\section{How an eight-port homodyne detector responds to a change}

An eight-port homodyne detector reads both quadratures of one light mode in a single run. Here the mode has a wavelength of 1064 nm. Its quadratures are dimensionless, with $[Q,P]=i$; for a pair with $[Q,P]=i\hbar$, every product of two spreads below is multiplied by $\hbar$. The question is how the outcome spreads $\Delta q$, $\Delta p$ and their product $S=\Delta q\,\Delta p$ respond when one condition of the apparatus is changed.

\subsection{Covariant observables and their noise}

Let $W(q,p)=e^{i(pQ-qP)}$, which displaces a state by $(q,p)$. A phase-space observable $G$ is covariant if $W(q,p)\,G(B)\,W(q,p)^\dagger=G(B+(q,p))$ for every region $B$ of the plane. By the theorem of Holevo and Werner, every covariant normalised observable of one mode has the form
\begin{equation}
G(B)=\int_B W(q,p)\,T\,W(q,p)^\dagger\,\frac{dq\,dp}{2\pi},\qquad T\ge 0,\quad \mathrm{tr}\,T=1 .
\end{equation}

Take a pure signal $\psi$ and $T=|\varphi\rangle\langle\varphi|$. Since $(W(q,p)\varphi)(x)=e^{ipx-ipq/2}\varphi(x-q)$, Parseval's theorem gives the density of $q$ as
\begin{equation}
\int\frac{dp}{2\pi}\left|\int \psi^*(x)\,e^{ipx}\varphi(x-q)\,dx\right|^2=\int|\psi(x)|^2\,|\varphi(x-q)|^2\,dx .
\end{equation}
The outcome is therefore a value of $Q$ plus independent noise, distributed as $-Q$ in the state $T$. Mixed signals and mixed $T$ follow by averaging, and $P$ follows in the momentum representation. Let $V_Q,V_P$ be the variances in the signal state and $N_Q,N_P$ those in $T$, all finite. Then
\begin{equation}
(\Delta q)^2=V_Q+N_Q,\qquad (\Delta p)^2=V_P+N_P .
\end{equation}
The uncertainty relation holds for both states, so $V_QV_P\ge\tfrac14$ and $N_QN_P\ge\tfrac14$. With the Cauchy--Schwarz inequality,
\begin{equation}
S^2\ge\left(\sqrt{V_QV_P}+\sqrt{N_QN_P}\right)^2\ge 1 .
\end{equation}
Equality requires that both states have the minimum uncertainty product and that $N_Q/N_P=V_Q/V_P$: the noise must have the same shape as the signal.

\subsection{The apparatus}

A beam splitter of transmittance $t$ mixes the signal $a$ with a second input $b$, the parameter port, which is uncorrelated with $a$. Ideal homodyne detectors measure $\sqrt t\,Q_a+\sqrt{1-t}\,Q_b$ at one output and $\sqrt{1-t}\,P_a-\sqrt t\,P_b$ at the other. Dividing by the signal amplitudes gives
\begin{equation}
\hat q=Q_a+\sqrt{\nu}\,Q_b,\qquad \hat p=P_a-\frac{P_b}{\sqrt{\nu}},\qquad \nu=\frac{1-t}{t}.
\end{equation}
These commute, because $[\hat q,\hat p]=i-i=0$. A displacement of the signal shifts the pair by the same amount, so the observable is covariant. Comparison of the variances yields, for vacuum in the port,
\begin{equation}
N_Q=\frac{\nu}{2},\qquad N_P=\frac{1}{2\nu},\qquad N_QN_P=\frac14 .
\end{equation}

The reference arrangement has $t=\tfrac12$, vacuum in the port, lossless detectors and a coherent signal. Then $N_Q=N_P=\tfrac12$, and the noise has zero mean. Hence $\mathrm{tr}\,[T(Q^2+P^2)]=1$, which means that $T$ contains no photon and is the vacuum $|0\rangle\langle0|$. For a signal state $\rho$ the outcome density is the Husimi function $\langle0|W^\dagger\rho\,W|0\rangle/2\pi$. The coherent signal has $V_Q=V_P=\tfrac12$, so $\Delta q=\Delta p=S=1$.

\subsection{The question}

Predict the sign of the change in $S$, and then its size, for each of the following changes.
\begin{enumerate}
\item[(a)] The transmittance is raised from $\tfrac12$ to 0.7.
\item[(b)] The transmittance is raised in the same way, but before and after the change the signal is a squeezed vacuum with $V_Q=1/(2g)$ and $V_P=g/2$, where $g$ is 3.
\item[(c)] The efficiency $\eta$ of both detectors falls from 1 to 0.9.
\item[(d)] The port mode, at the signal wavelength, is brought from vacuum to thermal equilibrium at 300 K.
\end{enumerate}
Changes (c) and (d) start from the reference arrangement.

\subsection{Prediction by reasoning}

\textbf{(a)} More signal reaches the $Q$ detector and less reaches the $P$ detector. Relative to the signal, the port noise falls in $q$ and grows in $p$. The product $N_QN_P$ stays at its minimum, but the noise is no longer round while the coherent signal still is. The shapes now differ, so $S$ rises.

\textbf{(b)} Here the shapes differ at the start: the signal is narrow in $Q$ and the noise is round. Raising $t$ makes the noise narrow in $q$ as well. The shapes approach each other, and $S$ falls, provided that the change does not carry the noise too far past the match. The same turn of the same control thus has opposite effects on the two signals.

\textbf{(c)} Loss admits fresh vacuum noise at each detector. Relative to the weakened signal, it adds equal noise to both outcomes, so both spreads and $S$ rise.

\textbf{(d)} Thermal photons widen both quadratures of the port, so $S$ rises. The size is set by the ratio of photon energy to $k_{\mathrm B}\Theta$, with $\Theta$ the temperature. This ratio is 45.1, so the occupation is suppressed exponentially.

\subsection{Prediction by calculation}

\textbf{(a) and (b)} A coherent signal has the variances of the squeezed one at $g=1$. For both,
\begin{equation}
S^2=\frac14\left(\frac1g+\nu\right)\left(g+\frac1\nu\right)=\frac14\left(2+\nu g+\frac{1}{\nu g}\right),
\end{equation}
and therefore
\begin{equation}
S=\frac12\left(\sqrt{\nu g}+\frac{1}{\sqrt{\nu g}}\right).
\end{equation}
The minimum $S=1$ lies at $\nu g=1$, that is, at $t^*=g/(1+g)$. For the coherent signal $t^*=\tfrac12$, so any departure from balance raises $S$. For the squeezed signal $t^*$ is 0.750. The new transmittance lies below this value, so $S$ falls throughout the change.

The spread product $S$ is plotted against the transmittance $t$ for the coherent signal and for the squeezed signal with $g$ equal to 3, with vacuum in the port and lossless detectors. Between the marked transmittances, $\tfrac12$ and 0.7, the coherent curve climbs away from its minimum, while the squeezed curve descends towards its own.

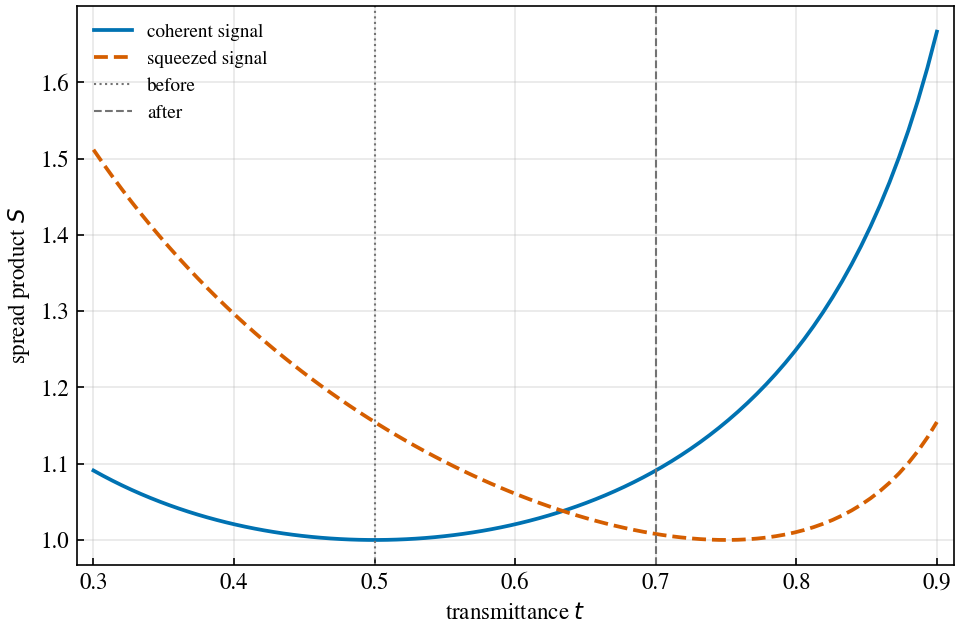

\textbf{(c)} Model each inefficient detector as an ideal one behind a splitter of transmittance $\eta$ with vacuum at its open input. The signal amplitude at each detector is now $\sqrt{\eta/2}$. After division by it, the lost fraction contributes the variance $\tfrac12(1-\eta)/(\eta/2)$, so that
\begin{equation}
N_Q=N_P=\frac12+\frac{1-\eta}{\eta}=\frac1\eta-\frac12,\qquad S=\frac1\eta .
\end{equation}
Each noise variance becomes 0.611, and $N_QN_P$ now exceeds $\tfrac14$. No choice of signal can then reach $S=1$.

\textbf{(d)} A thermal port of mean photon number $\bar n$ has quadrature variances $\bar n+\tfrac12$. With $t=\tfrac12$ these are the noise variances, so
\begin{equation}
S=1+\bar n,\qquad \bar n=\frac{1}{e^{hc/(\lambda k_{\mathrm B}\Theta)}-1}.
\end{equation}

The results after each change, with the shift of $S$ from its own starting value, are:
\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $\Delta q$ & $\Delta p$ & $S$ & Shift of $S$\\
\hline
(a) splitter, coherent signal & 0.845 & 1.29 & 1.09 & 0.0911\\
(b) splitter, squeezed signal & 0.617 & 1.63 & 1.008 & −0.147\\
(c) detector efficiency & 1.05 & 1.05 & 1.11 & 0.111\\
(d) warm port & 1 & 1 & 1 & 2.66 × 10⁻²⁰\\
\hline
\end{tabular}
\end{center}

In (b) the starting value is 1.15. The signs agree with the reasoning in all four cases. Changes (a) and (b) keep the noise at its minimum product and alter its shape, so their sign depends on the signal. Changes (c) and (d) enlarge the noise in both quadratures, so they raise $S$ for every signal of finite variances.